\section*{From $j$-dependent potentials to an averaged potential plus an $\mathbf l\cdot\mathbf s$ term}

A potential that acts with one radial function on states with $j=l+\frac12$ and with another on states with $j=l-\frac12$ can be rewritten as a spin-independent potential plus a radial function times $\mathbf l\cdot\mathbf s$. This page derives the two new radial functions, works out what they imply for the lowest level of each channel, and evaluates them for a model $d$ channel.

\subsection*{Premises and conventions}

\textbf{P1 (states).} One electron is described by a two-component spinor. Angular momenta are measured in units of $\hbar$: the orbital angular momentum is $\mathbf l=\mathbf r\times\mathbf p/\hbar$, the spin is $\mathbf s=\boldsymbol\sigma/2$ with the Pauli matrices $\boldsymbol\sigma$, and $\mathbf j=\mathbf l+\mathbf s$. For a fixed orbital quantum number $l$, the angular and spin dependence of the spinor lies in a space $\mathcal H_l$ of dimension $2(2l+1)$. Its orthonormal basis $|m,\uparrow\rangle$, $|m,\downarrow\rangle$, with $m=-l,\dots,l$, consists of products of the spherical harmonics $Y_{lm}$ and the eigenspinors of $s_z$. With $l_\pm=l_x\pm il_y$ and the Condon--Shortley phases,
\begin{equation}
l_+|m\rangle=c_m|m+1\rangle,\qquad l_-|m+1\rangle=c_m|m\rangle,\qquad
c_m=\sqrt{l(l+1)-m(m+1)}.
\label{eq:ladder}
\end{equation}
The spin operators $s_\pm=s_x\pm is_y$ obey $s_+|\downarrow\rangle=|\uparrow\rangle$ and $s_-|\uparrow\rangle=|\downarrow\rangle$, and they annihilate the other spinor. We abbreviate
\begin{equation}
\Lambda=\mathbf l\cdot\mathbf s .
\end{equation}

\textbf{P2 (potential).} The potential is semilocal. This means that it multiplies the component of the spinor along each common eigenstate $|l\,j\,m_j\rangle$ of $\mathbf l^2$, $\mathbf j^2$ and $j_z$ by a real function $V_{l,j}(r)$ that does not depend on $m_j$:
\begin{equation}
\hat V=\sum_l\sum_j V_{l,j}(r)\,P_{l,j},\qquad
P_{l,j}=\sum_{m_j=-j}^{j}|l\,j\,m_j\rangle\langle l\,j\,m_j| .
\label{eq:semilocal}
\end{equation}
The projectors $P_{l,j}$ act on angles and spin, so they commute with functions of $r$.

Until Step 4 we work in one space $\mathcal H_l$ with $l\ge1$. We write $V_\pm$ for $V_{l,l\pm1/2}$ and $P_\pm$ for $P_{l,l\pm1/2}$.

\subsection*{Step 1: the spectrum of $\mathbf l\cdot\mathbf s$}

Inserting the definitions of $l_\pm$ and $s_\pm$ in the scalar product gives
\begin{equation}
\Lambda=l_zs_z+\tfrac12\,(l_+s_-+l_-s_+).
\label{eq:Lambda}
\end{equation}
Each term conserves $j_z=l_z+s_z$, so $\Lambda$ does not connect basis states with different $m_j$. The states $|l,\uparrow\rangle$ and $|-l,\downarrow\rangle$ have no partner with the same $m_j$. The ladder terms annihilate both, and both are eigenstates of $\Lambda$ with eigenvalue $l/2$.

The remaining $4l$ states form $2l$ pairs $|m,\uparrow\rangle$, $|m+1,\downarrow\rangle$, with $m=-l,\dots,l-1$ and $m_j=m+\frac12$. By Eqs.~\eqref{eq:ladder} and \eqref{eq:Lambda}, $\Lambda$ acts on such a pair as the matrix
\begin{equation}
\Lambda_m=\frac12\begin{pmatrix} m & c_m\\ c_m & -(m+1)\end{pmatrix}.
\label{eq:block}
\end{equation}
Its trace is $-\frac12$ and its determinant is $-[m(m+1)+c_m^2]/4=-l(l+1)/4$. Neither depends on $m$, so all the blocks have the same characteristic polynomial,
\begin{equation}
\lambda^2+\frac{\lambda}{2}-\frac{l(l+1)}{4}=(\lambda-\lambda_+)(\lambda-\lambda_-),\qquad
\lambda_+=\frac l2,\qquad \lambda_-=-\frac{l+1}{2}.
\label{eq:roots}
\end{equation}
Each block supplies one eigenvector for each root. Counting the two unpaired states, $\lambda_+$ occurs $2l+2$ times and $\lambda_-$ occurs $2l$ times.

To attach a value of $j$ to each root, we square $\mathbf j=\mathbf l+\mathbf s$. Since $\mathbf l$ and $\mathbf s$ commute and $\mathbf s^2=\frac34$,
\begin{equation}
\mathbf j^2=l(l+1)+\tfrac34+2\Lambda .
\label{eq:jsq}
\end{equation}
For $\lambda_+$ the right side equals $(l+\frac12)(l+\frac32)$, and for $\lambda_-$ it equals $(l-\frac12)(l+\frac12)$. The eigenspace of $\lambda_\pm$ is therefore the multiplet $j=l\pm\frac12$, and the multiplicities found above equal $2j+1$.

The operator $\Lambda$ is Hermitian, so its eigenvectors span $\mathcal H_l$. The product $(\Lambda-\lambda_+)(\Lambda-\lambda_-)$ annihilates each of them and is thus the zero operator. Written out, this is
\begin{equation}
\Lambda^2=\frac{l(l+1)}{4}-\frac{\Lambda}{2}.
\label{eq:quadratic}
\end{equation}
Repeated use of Eq.~\eqref{eq:quadratic} reduces any polynomial in $\Lambda$ to a constant plus a multiple of $\Lambda$.

\subsection*{Step 2: the projectors}

The projector $P_+$ is the operator that equals one on the eigenspace of $\lambda_+$ and zero on that of $\lambda_-$. The operator $(\Lambda-\lambda_-)/(\lambda_+-\lambda_-)$ takes the same two values. Two linear operators that agree on a basis are equal, so this operator is $P_+$, and exchanging the roots gives $P_-$. With $\lambda_+-\lambda_-=(2l+1)/2$ we obtain
\begin{equation}
P_+=\frac{l+1+2\,\mathbf l\cdot\mathbf s}{2l+1},\qquad
P_-=\frac{l-2\,\mathbf l\cdot\mathbf s}{2l+1}.
\label{eq:projectors}
\end{equation}

The projector algebra can be confirmed from these expressions. Adding them gives $P_++P_-=1$. Squaring the numerator of $P_+$ and using Eq.~\eqref{eq:quadratic} gives
\begin{equation}
\begin{aligned}
(l+1+2\Lambda)^2&=(l+1)^2+4(l+1)\Lambda+l(l+1)-2\Lambda\\
&=(2l+1)(l+1+2\Lambda),
\end{aligned}
\end{equation}
which is $P_+^2=P_+$. It follows that $P_+P_-=P_+(1-P_+)=0$ and $P_-^2=(1-P_+)^2=P_-$.

On the pair of states in Eq.~\eqref{eq:block}, the identity $c_m^2=(l+m+1)(l-m)$ lets us factorise $P_+$:
\begin{equation}
\frac{1}{2l+1}\begin{pmatrix} l+m+1 & c_m\\ c_m & l-m\end{pmatrix}=v\,v^{\mathsf T},\qquad
v=\frac{1}{\sqrt{2l+1}}\begin{pmatrix}\sqrt{l+m+1}\\ \sqrt{l-m}\end{pmatrix}.
\end{equation}
The unit vector $v$ is the state with $j=l+\frac12$ and $m_j=m+\frac12$, so its components are the Clebsch--Gordan coefficients of that state. Equation~\eqref{eq:projectors} thus carries out the sum over $m_j$ in Eq.~\eqref{eq:semilocal} in closed form.

\subsection*{Step 3: the averaged and spin-orbit potentials}

On $\mathcal H_l$ the potential \eqref{eq:semilocal} is $\hat V_l=V_+P_++V_-P_-$. We insert Eq.~\eqref{eq:projectors} and collect the terms with and without $\Lambda$:
\begin{equation}
\hat V_l=\frac{V_+\,(l+1+2\Lambda)+V_-\,(l-2\Lambda)}{2l+1}
=\frac{(l+1)V_++lV_-}{2l+1}+\frac{2(V_+-V_-)}{2l+1}\,\Lambda .
\end{equation}
This is the form we set out to derive:
\begin{equation}
\hat V_l=V_{\mathrm{av}}(r)+V_{\mathrm{so}}(r)\,\mathbf l\cdot\mathbf s ,
\label{eq:result}
\end{equation}
with
\begin{equation}
V_{\mathrm{av}}=\frac{(l+1)\,V_{l,l+1/2}+l\,V_{l,l-1/2}}{2l+1},\qquad
V_{\mathrm{so}}=\frac{2\,\bigl(V_{l,l+1/2}-V_{l,l-1/2}\bigr)}{2l+1}.
\label{eq:avso}
\end{equation}
The derivation used P1 and P2 and made no expansion. Equation~\eqref{eq:result} is therefore an exact operator identity at each $r$, whatever the size of $V_+-V_-$. Both functions in Eq.~\eqref{eq:avso} are energies. If the spin-orbit term is written with $\mathbf l\cdot\boldsymbol\sigma$, its coefficient is $V_{\mathrm{so}}/2$. If it is written with $\mathbf L\cdot\mathbf S$, where $\mathbf L=\hbar\mathbf l$ and $\mathbf S=\hbar\mathbf s$, its coefficient is $V_{\mathrm{so}}/\hbar^2$.

Applying Eq.~\eqref{eq:result} to the two eigenspaces replaces $\Lambda$ by $\lambda_\pm$ and gives the inverse relations
\begin{equation}
V_+=V_{\mathrm{av}}+\frac l2\,V_{\mathrm{so}},\qquad
V_-=V_{\mathrm{av}}-\frac{l+1}{2}\,V_{\mathrm{so}}.
\label{eq:inverse}
\end{equation}
Any pair of radial functions that represents $\hat V_l$ in the form \eqref{eq:result} must solve these two linear equations. Their determinant $\lambda_--\lambda_+$ is not zero, so the decomposition is unique.

The sense in which $V_{\mathrm{av}}$ is an average follows from traces over $\mathcal H_l$. The multiplicities of Step 1 give
\begin{equation}
\begin{aligned}
\mathrm{Tr}\,\Lambda&=(2l+2)\lambda_++2l\,\lambda_-=0,\\
\mathrm{Tr}\,\Lambda^2&=(2l+2)\lambda_+^2+2l\,\lambda_-^2=\tfrac12\,l(l+1)(2l+1).
\end{aligned}
\label{eq:traces}
\end{equation}
Hence $V_{\mathrm{av}}=\mathrm{Tr}\,\hat V_l/[2(2l+1)]$ is the mean over all the states of $\mathcal H_l$, in which each $j$ has the weight $2j+1$. For any real spin-independent function $U(r)$, the vanishing of $\mathrm{Tr}\,\Lambda$ removes the cross term in
\begin{equation}
\mathrm{Tr}\,(\hat V_l-U)^2=2(2l+1)(V_{\mathrm{av}}-U)^2+\tfrac12\,l(l+1)(2l+1)\,V_{\mathrm{so}}^2 .
\end{equation}
The choice $U=V_{\mathrm{av}}$ minimises this expression, so $V_{\mathrm{av}}$ is the spin-independent potential closest to $\hat V_l$ in the least-squares sense. By Eq.~\eqref{eq:inverse}, the unweighted mean is a different function:
\begin{equation}
\tfrac12(V_++V_-)=V_{\mathrm{av}}-\tfrac14V_{\mathrm{so}}.
\label{eq:mean}
\end{equation}

\subsection*{Step 4: the operator for all $l$}

For $l=0$ the operator $\mathbf l$ vanishes on $\mathcal H_0$, so $\Lambda=0$ there and Eq.~\eqref{eq:jsq} leaves the single value $j=\frac12$. We set $V^{\mathrm{av}}_0=V_{0,1/2}$ and, by convention, $V^{\mathrm{so}}_0=0$. For $l\ge1$ we restore the channel index and write the functions \eqref{eq:avso} as $V^{\mathrm{av}}_l$ and $V^{\mathrm{so}}_l$.

Let $\Pi_l=\sum_m|Y_{lm}\rangle\langle Y_{lm}|$, multiplied by the unit matrix in spin, be the projector on $\mathcal H_l$. It commutes with $\Lambda$ because $\mathbf l^2$ commutes with each component of $\mathbf l$. Summing Eq.~\eqref{eq:result} over the channels gives
\begin{equation}
\hat V=\sum_{l\ge0}V^{\mathrm{av}}_l(r)\,\Pi_l+\sum_{l\ge1}V^{\mathrm{so}}_l(r)\,\Pi_l\,\mathbf l\cdot\mathbf s .
\label{eq:full}
\end{equation}
Each term is a product of commuting Hermitian factors and is therefore Hermitian. The first sum acts in the same way on both spin components, and the second contains all the spin dependence.

To apply Eq.~\eqref{eq:full}, expand the part of a spinor in channel $l$ in the product basis, with radial coefficients $f_{m\uparrow}(r)$ and $f_{m\downarrow}(r)$. Equation~\eqref{eq:block} then gives
\begin{equation}
\begin{aligned}
(\hat Vf)_{m\uparrow}&=\Bigl(V^{\mathrm{av}}_l+\frac m2V^{\mathrm{so}}_l\Bigr)f_{m\uparrow}+\frac{c_m}{2}\,V^{\mathrm{so}}_l\,f_{m+1,\downarrow},\\
(\hat Vf)_{m\downarrow}&=\Bigl(V^{\mathrm{av}}_l-\frac m2V^{\mathrm{so}}_l\Bigr)f_{m\downarrow}+\frac{c_{m-1}}{2}\,V^{\mathrm{so}}_l\,f_{m-1,\uparrow}.
\end{aligned}
\end{equation}
Coefficients with an index outside $-l,\dots,l$ drop out, because $c_l=c_{-l-1}=0$. The potential can thus be applied without transforming to the states $|l\,j\,m_j\rangle$.

\subsection*{Step 5: consequences for the levels}

We return to one channel with $l\ge1$ and add a premise.

\textbf{P3 (Hamiltonian).} The Hamiltonian is $\mathbf p^2/2m_e+\hat V$, where $m_e$ is the electron mass. For a state $r^{-1}u(r)\,|l\,j\,m_j\rangle$ with $u(0)=0$, Eq.~\eqref{eq:result} reduces it to the radial operator
\begin{equation}
h(\lambda)=-\frac{\hbar^2}{2m_e}\frac{d^2}{dr^2}+\frac{\hbar^2\,l(l+1)}{2m_er^2}+V_{\mathrm{av}}(r)+\lambda\,V_{\mathrm{so}}(r),
\label{eq:radial}
\end{equation}
taken at $\lambda=\lambda_\pm$. We treat $\lambda$ as a continuous parameter on an open interval that contains $\lambda_-$ and $\lambda_+$. On this interval we require that $h(\lambda)$ has a lowest eigenvalue $E(\lambda)$ that is a smooth function of $\lambda$, with a real normalised eigenfunction $u_\lambda$ for which
\begin{equation}
\zeta(\lambda)=\int_0^\infty u_\lambda^2(r)\,V_{\mathrm{so}}(r)\,dr
\label{eq:zeta}
\end{equation}
is finite.

The lowest levels of the two multiplets are $E_\pm=E(\lambda_\pm)$, and the lowest level of the averaged potential is $E_0=E(0)$. We define the splitting and the weighted centre of the levels by
\begin{equation}
\Delta=E_+-E_-,\qquad \bar E=\frac{(l+1)E_++lE_-}{2l+1}.
\end{equation}

Since $h(\lambda')=h(\lambda)+(\lambda'-\lambda)V_{\mathrm{so}}$, the variational principle with $u_\lambda$ as trial function for $h(\lambda')$ gives
\begin{equation}
E(\lambda')\le E(\lambda)+(\lambda'-\lambda)\,\zeta(\lambda).
\label{eq:tangent}
\end{equation}
Take $\lambda=0$ and $\lambda'=\lambda_\pm$, and add the two inequalities with the weights of $\bar E$. The terms in $\zeta(0)$ cancel by Eq.~\eqref{eq:traces}, leaving
\begin{equation}
\bar E\le E_0 .
\label{eq:centre}
\end{equation}
The weighted centre of the two levels therefore cannot lie above the level of the averaged potential. Taking instead $(\lambda,\lambda')=(\lambda_+,\lambda_-)$ and then $(\lambda_-,\lambda_+)$ encloses the splitting:
\begin{equation}
\frac{2l+1}{2}\,\zeta(\lambda_+)\le\Delta\le\frac{2l+1}{2}\,\zeta(\lambda_-).
\label{eq:bounds}
\end{equation}
In particular, if $V_{\mathrm{so}}$ is positive at all $r$, the level with $j=l+\frac12$ is the upper one.

The right side of Eq.~\eqref{eq:tangent} minus its left side is a non-negative smooth function of $\lambda'$ that vanishes at $\lambda'=\lambda$. It has a minimum there, so $dE/d\lambda=\zeta(\lambda)$ and $d^2E/d\lambda^2\le0$. The Taylor expansion about $\lambda=0$ is then
\begin{equation}
E(\lambda)=E_0+\zeta_0\lambda+\eta\lambda^2+\dots,\qquad
\zeta_0=\zeta(0),\qquad \eta=\frac12\frac{d\zeta}{d\lambda}\bigg|_{\lambda=0}\le0 .
\label{eq:taylor}
\end{equation}
Because $\lambda$ enters Eq.~\eqref{eq:radial} through the product $\lambda V_{\mathrm{so}}$, this is an expansion in powers of $V_{\mathrm{so}}$. We have $\lambda_+^2-\lambda_-^2=-(2l+1)/4$, and by Eq.~\eqref{eq:traces} the weighted mean of $\lambda_\pm^2$ is $l(l+1)/4$. Through second order, therefore,
\begin{equation}
\Delta=\frac{2l+1}{2}\,\zeta_0-\frac{2l+1}{4}\,\eta+\dots,\qquad
\bar E-E_0=\frac{l(l+1)}{4}\,\eta+\dots
\label{eq:orders}
\end{equation}

\subsection*{Numerical illustration: a model $d$ channel}

For $l=2$ the eigenvalues of $\Lambda$ are $\lambda_+=1$ on the six states with $j=\frac52$ and $\lambda_-=-\frac32$ on the four states with $j=\frac32$. Equations~\eqref{eq:projectors} and \eqref{eq:avso} become
\begin{equation}
P_+=\frac{3+2\Lambda}{5},\quad P_-=\frac{2-2\Lambda}{5},\quad
V_{\mathrm{av}}=\frac{3V_++2V_-}{5},\quad V_{\mathrm{so}}=\frac25\,(V_+-V_-).
\end{equation}
These weights depend on $l$ alone, so they hold for any semilocal $d$ channel of Au or Pt. For the radial functions we take a model with a Coulomb tail and a repulsive core term that depends on $j$:
\begin{equation}
V_\pm(r)=E_h\Bigl(-\frac Zx+\frac{b_\pm}{2x^2}\Bigr),\qquad x=\frac{r}{a_0}.
\end{equation}
Here $a_0$ is the Bohr radius and $E_h=\hbar^2/(m_ea_0^2)$ is the Hartree energy. The parameters $Z=3$, $b_+=5$ and $b_-=3$ are assumed. They are not fitted to Au or Pt, and the numbers below belong to the model.

The Coulomb tail is common to both channels and cancels in $V_{\mathrm{so}}$:
\begin{equation}
V_{\mathrm{av}}=E_h\Bigl(-\frac Zx+\frac{b_{\mathrm{av}}}{2x^2}\Bigr),\qquad
V_{\mathrm{so}}=E_h\,\frac{b_{\mathrm{so}}}{2x^2},
\end{equation}
where $b_{\mathrm{av}}=(3b_++2b_-)/5=4.2$ and $b_{\mathrm{so}}=2(b_+-b_-)/5=0.80$. At $r=2\,a_0$, the channel potentials $V_+=-23.81$~eV and $V_-=-30.61$~eV give $V_{\mathrm{av}}=-26.53$~eV and $V_{\mathrm{so}}=2.72$~eV.

To find the levels, we combine the centrifugal and core terms by defining $\nu(\lambda)$ through
\begin{equation}
\nu(\nu-1)=6+b_{\mathrm{av}}+\lambda b_{\mathrm{so}},\qquad
\nu=\frac12+\sqrt{\frac{25}{4}+b_{\mathrm{av}}+\lambda b_{\mathrm{so}}}.
\end{equation}
With $W=Z/\nu-\nu/x$, $A=d/dx+W$ and $A^\dagger=-d/dx+W$, we have $A^\dagger A=-d^2/dx^2+W^2-dW/dx$. The radial operator \eqref{eq:radial} then factorises:
\begin{equation}
\frac{h(\lambda)}{E_h}=-\frac12\frac{d^2}{dx^2}+\frac{\nu(\nu-1)}{2x^2}-\frac Zx
=\frac12A^\dagger A-\frac{Z^2}{2\nu^2}.
\end{equation}
The operator $A^\dagger A$ is non-negative, and $Au=0$ has a normalisable solution that vanishes at the origin. That solution is the lowest state:
\begin{equation}
u_\lambda\propto x^\nu e^{-Zx/\nu},\qquad E(\lambda)=-\frac{Z^2}{2\nu^2}\,E_h .
\label{eq:level}
\end{equation}
The integral $\int_0^\infty x^ne^{-kx}dx=\Gamma(n+1)/k^{n+1}$, with $k=2Z/\nu$, gives the expectation value $\langle x^{-2}\rangle=k^2/[2\nu(2\nu-1)]$. We insert this in Eq.~\eqref{eq:zeta} and differentiate with $d\nu/d\lambda=b_{\mathrm{so}}/(2\nu-1)$ to obtain
\begin{equation}
\zeta(\lambda)=\frac{b_{\mathrm{so}}Z^2}{\nu^3(2\nu-1)}\,E_h,\qquad
\eta=-\frac{b_{\mathrm{so}}\,(8\nu_0-3)}{2\nu_0(2\nu_0-1)^2}\,\zeta_0,
\end{equation}
where $\nu_0=\nu(0)$.

The averaged potential has $\nu_0=3.733$ and $E_0=-8.789$~eV, with $\zeta_0=0.583$~eV and $\eta=-40.1$~meV. The two multiplets have $\nu(\lambda_+)=3.854$ and $\nu(\lambda_-)=3.541$. The table compares the expansions \eqref{eq:taylor} and \eqref{eq:orders} with the closed form \eqref{eq:level}.

\begin{center}
\begin{tabular}{lccc}
\hline
 & First order & Through second order & Closed form\\
\hline
$E_+$, $j=\frac52$ (eV) & $-8.206$ & $-8.246$ & $-8.244$\\
$E_-$, $j=\frac32$ (eV) & $-9.663$ & $-9.753$ & $-9.764$\\
$\Delta$ (eV) & $1.457$ & $1.507$ & $1.520$\\
$\bar E-E_0$ (meV) & $0$ & $-60.2$ & $-62.9$\\
\hline
\end{tabular}
\end{center}

The closed-form splitting lies between the bounds $1.275$~eV and $1.813$~eV of Eq.~\eqref{eq:bounds}, and the weighted centre lies below $E_0$, in agreement with Eq.~\eqref{eq:centre}. By Eq.~\eqref{eq:mean}, using the unweighted mean in place of $V_{\mathrm{av}}$ with the same $V_{\mathrm{so}}$ would lower both levels by $\zeta_0/4=146$~meV at first order.

The first-order splitting $\frac52\zeta_0$ falls short of the closed form by 4.2\%, and the second-order term reduces the shortfall to 0.87\%. These differences come from truncating the expansion of $E(\lambda)$. The operator $V_{\mathrm{av}}+V_{\mathrm{so}}\,\mathbf l\cdot\mathbf s$ itself has the same levels as the original $j$-dependent potentials, because $b_{\mathrm{av}}+\lambda_\pm b_{\mathrm{so}}=b_\pm$.

The lowest level $E(\lambda)$ is plotted against $\lambda$ for $Z=3$, $b_{\mathrm{av}}=4.2$ and $b_{\mathrm{so}}=0.80$, in closed form and in the two truncated expansions, with the physical values $\lambda_\pm$ marked. The first-order line is the tangent at $\lambda=0$ and lies above the concave closed-form curve, by 37 meV at $\lambda_+$ and by 101 meV at the more distant $\lambda_-$, which is why it underestimates the splitting. The second-order parabola follows the closed form closely between the two marks.

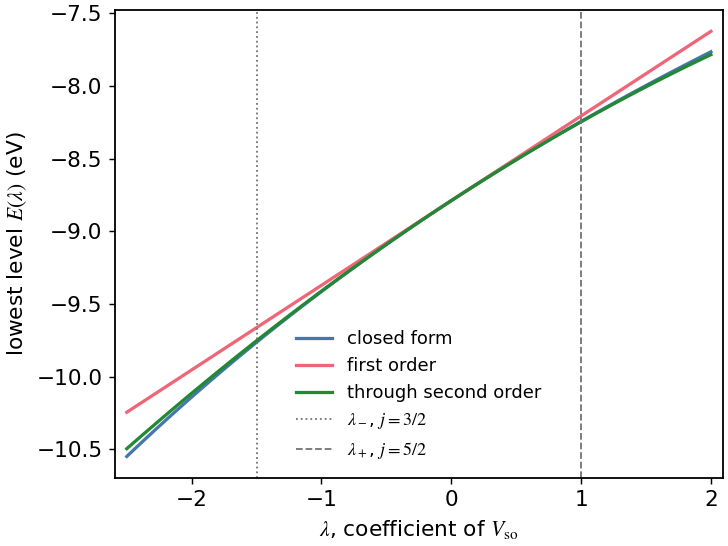

